\section{Optimal EWMA weight for random-walk removal drift}

\subsection{Model and result}

A polishing step is to remove a target thickness $T$ in each run. In run $k$ the polishing time is $t_k$ and the amount removed is
\begin{equation}
A_k=\rho t_k+x_k ,
\label{eq:removal}
\end{equation}
where $\rho$ is a known, constant removal rate and $x_k$ is the removal offset. The offset performs a random walk, and thickness metrology adds an error $\varepsilon_k$ to $A_k$. Subtracting the known part $\rho t_k$ from the measured removal leaves the offset reading $y_k$:
\begin{equation}
x_{k+1}=x_k+\eta_k,\qquad y_k=x_k+\varepsilon_k .
\label{eq:model}
\end{equation}
The sequences $\eta_k$ and $\varepsilon_k$ have zero mean, are white and are mutually uncorrelated. Their variances are $q>0$ per run and $r>0$ per reading, and $s=q/r$.

The exponentially weighted moving average (EWMA) with weight $w$ updates the offset estimate $m_k$ after each reading, and the estimate sets the next polishing time:
\begin{equation}
m_k=m_{k-1}+w\,(y_k-m_{k-1}),\qquad t_{k+1}=\frac{T-m_k}{\rho}.
\label{eq:ewma}
\end{equation}
Inserting this time in \eqref{eq:removal} gives the removal error of the next run,
\begin{equation}
d_{k+1}=A_{k+1}-T=x_{k+1}-m_k .
\label{eq:d}
\end{equation}
The optimal weight $w_*$ is the one that minimises the stationary variance $V$ of $d_k$. It satisfies
\begin{equation}
s=\frac{w_*^2}{1-w_*},\qquad w_*=\frac{-s+\sqrt{s^2+4s}}{2}.
\label{eq:result}
\end{equation}
The second form is the positive root of $w^2+sw-s=0$, which is the first form cleared of its denominator. Writing the root as $w_*=\sqrt{s}\,\sqrt{1+s/4}-s/2$ shows that $w_*=\sqrt{s}-s/2+O(s^{3/2})$ as $s\to0$.

\subsection{First derivation: minimising the error variance}

Equations \eqref{eq:model} to \eqref{eq:d} give a recursion for the removal error. Since $y_k-m_{k-1}=d_k+\varepsilon_k$,
\begin{equation}
d_{k+1}=x_k+\eta_k-m_{k-1}-w(d_k+\varepsilon_k)
=(1-w)\,d_k+\eta_k-w\,\varepsilon_k .
\label{eq:rec}
\end{equation}
The error $d_k$ contains walk steps up to $\eta_{k-1}$ and metrology errors up to $\varepsilon_{k-1}$. It is therefore uncorrelated with both new terms, and the mean squares add:
\begin{equation}
\langle d_{k+1}^2\rangle=(1-w)^2\langle d_k^2\rangle+q+w^2r .
\label{eq:ms}
\end{equation}
For $0<w<2$ the factor $(1-w)^2$ is below one, so the mean square converges to the fixed point
\begin{equation}
V(w)=\frac{q+w^2r}{1-(1-w)^2}=\frac{q+w^2r}{w(2-w)} .
\label{eq:V}
\end{equation}
The mean of $d_k$ decays to zero by \eqref{eq:rec}, so $V$ is the stationary variance. Its derivative is
\begin{equation}
\frac{dV}{dw}
=\frac{2w^2r(2-w)-2(1-w)(q+w^2r)}{w^2(2-w)^2}
=\frac{2\,(r w^2+q w-q)}{w^2(2-w)^2}.
\label{eq:dV}
\end{equation}
The bracket in the last numerator increases with $w$ for $w>0$. It equals $-q$ at $w=0$ and $r$ at $w=1$, so it changes sign once, from negative to positive, at a point between 0 and 1. That point is the global minimum on $0<w<2$. Setting the bracket to zero gives $rw_*^2=q(1-w_*)$, which is \eqref{eq:result}.

Substituting $q=rw_*^2/(1-w_*)$ in \eqref{eq:V} gives the minimum itself:
\begin{equation}
V(w_*)=\frac{r w_*^2}{w_*(2-w_*)}\left(\frac{1}{1-w_*}+1\right)=\frac{r\,w_*}{1-w_*}.
\label{eq:Vmin}
\end{equation}

\subsection{Second derivation: whitening the forecast errors}

This route works with the readings alone and takes no derivative with respect to $w$. The differenced readings
\begin{equation}
z_k=y_k-y_{k-1}=\eta_{k-1}+\varepsilon_k-\varepsilon_{k-1}
\label{eq:z}
\end{equation}
form a stationary sequence. Its autocovariance is $q+2r$ at lag 0, $-r$ at lags $\pm1$ and zero at all other lags. With the convention that a spectrum $S(\lambda)$ is the sum of the autocovariances times $e^{-in\lambda}$ over all lags $n$, so that the variance is $(2\pi)^{-1}\int_{-\pi}^{\pi}S\,d\lambda$,
\begin{equation}
S_z(\lambda)=q+2r-2r\cos\lambda .
\label{eq:Sz}
\end{equation}

Let $a_k=y_k-m_{k-1}$ be the error with which an EWMA of weight $w$ forecasts the reading. From \eqref{eq:ewma},
\begin{equation}
a_{k+1}=y_{k+1}-m_{k-1}-w a_k=(1-w)\,a_k+z_{k+1},
\qquad
a_k=\sum_{j=0}^{\infty}(1-w)^j z_{k-j},
\label{eq:a}
\end{equation}
where the sum is the stationary solution for $0<w<2$. The spectrum of $a_k$ is $S_z$ divided by $|1-(1-w)e^{-i\lambda}|^2$. With $\theta=1-w$ this is
\begin{equation}
S_a(\lambda)=\frac{q+2r-2r\cos\lambda}{1+\theta^2-2\theta\cos\lambda}.
\label{eq:Sa}
\end{equation}
It is independent of $\lambda$ if numerator and denominator are proportional, that is, if
\begin{equation}
(q+2r)\,\theta=r\,(1+\theta^2)
\quad\Longleftrightarrow\quad
(1-\theta)^2=s\,\theta .
\label{eq:theta}
\end{equation}
The two roots of this quadratic have product 1 and sum $s+2>2$, so both are positive and one of them lies between 0 and 1. Call that root $\theta_*$ and set $w_*=1-\theta_*$. Then \eqref{eq:theta} reads $w_*^2=s(1-w_*)$, which is \eqref{eq:result}. The other root would give a negative weight.

It remains to show that whiteness means minimum variance. Let $b_k$ be the forecast error for $w=w_*$. It is white with variance $\sigma^2=r/\theta_*$, and \eqref{eq:a} gives $z_k=b_k-\theta_*b_{k-1}$. Inserting this in the sum of \eqref{eq:a} for an arbitrary weight $w$, and collecting the coefficient of each $b_{k-j}$, gives
\begin{equation}
a_k=b_k+(w_*-w)\sum_{j=1}^{\infty}(1-w)^{j-1}\,b_{k-j},
\label{eq:expand}
\end{equation}
because $(1-w)^j-\theta_*(1-w)^{j-1}=(1-w)^{j-1}(w_*-w)$. The terms are uncorrelated, so their variances add to
\begin{equation}
\langle a_k^2\rangle=\frac{r}{1-w_*}\left[1+\frac{(w-w_*)^2}{w(2-w)}\right].
\label{eq:penalty}
\end{equation}
The second term in the bracket is positive unless $w=w_*$. Finally, $a_k=d_k+\varepsilon_k$ with $\varepsilon_k$ uncorrelated with $d_k$, so $\langle a_k^2\rangle=V(w)+r$. The same weight therefore minimises $V$, and the minimum is $r/(1-w_*)-r=rw_*/(1-w_*)$, in agreement with \eqref{eq:Vmin}.

\subsection{A freshly changed pad}

Take a model process on a freshly changed pad in which the offset walks with a standard deviation of 8 nm per run and the metrology noise has a standard deviation of 3 nm. The variances are the squares of these values, so $s=7.11$ and \eqref{eq:result} gives $w_*=0.889$. The small-$s$ form does not apply here: $\sqrt{s}=2.67$ exceeds 1, whereas $w_*$ lies below 1.

How does the optimal weight depend on the variance ratio, and where does the small-$s$ form fail? The plot shows $w_*$ from \eqref{eq:result} and its leading small-$s$ form $\sqrt{s}$ against $s$ on logarithmic axes, with the fresh pad's $s=7.11$ marked. The curves run together at small $s$ and separate as $s$ approaches 1; beyond that, $w_*$ levels off just below 1 while $\sqrt{s}$ keeps rising.

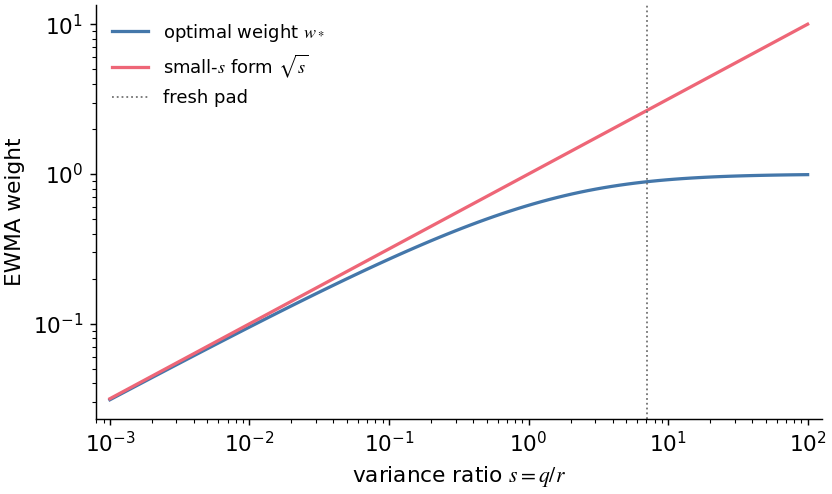

The standard deviation of the removal error, $\sqrt{V}$, is 8.485 nm at the optimal weight. With $w=1$, which takes the last reading as the estimate, \eqref{eq:V} gives $\sqrt{q+r}$, or 8.544 nm. With an assumed weight of 0.3 it gives 11.27 nm.

The pad change also sets a starting error. By \eqref{eq:ms}, the difference between the mean-square error and $V(w_*)$ is multiplied by $(1-w_*)^2=0.0123$ in each run, whatever the starting value.

\subsection{What each route assumes}

\paragraph{Both routes.} The walk steps and metrology errors are white, mutually uncorrelated and of constant variance. Each reading is available before the next run. Only second moments enter, so neither route needs Gaussian distributions. Both also use the correct removal rate. If the true rate is $g\rho$ with constant $g>0$ while the controller uses $\rho$, the removal error is $d_{k+1}=x_{k+1}-g m_k+(g-1)T$, and the update in \eqref{eq:ewma} becomes $m_k=m_{k-1}+w(d_k+\varepsilon_k)$. Hence
\begin{equation}
d_{k+1}=(1-gw)\,d_k+\eta_k-gw\,\varepsilon_k .
\label{eq:gain}
\end{equation}
This is \eqref{eq:rec} with $w$ replaced by $gw$, so the optimal setting becomes $w=w_*/g$.

\paragraph{First route.} The estimator is an EWMA of constant weight from the outset, and the minimum is taken within that family. The starting error must have a finite mean square and be uncorrelated with the later walk steps and metrology errors. No infinite record of past readings is needed, and \eqref{eq:ms} also describes the approach to the stationary state.

\paragraph{Second route.} The forecast errors are taken as stationary and are written in \eqref{eq:a} as a sum over an infinite past of readings. In return, the optimum holds in a wider family. Add to the optimal forecast any correction $\sum_{j\ge1}c_j b_{k-j}$ with a finite sum of squares $\sum_j c_j^2$. The variance of the reading forecast error then becomes $\sigma^2(1+\sum_j c_j^2)$, which is smallest when every $c_j$ vanishes. No such linear correction built from past forecast errors improves on the EWMA with weight $w_*$.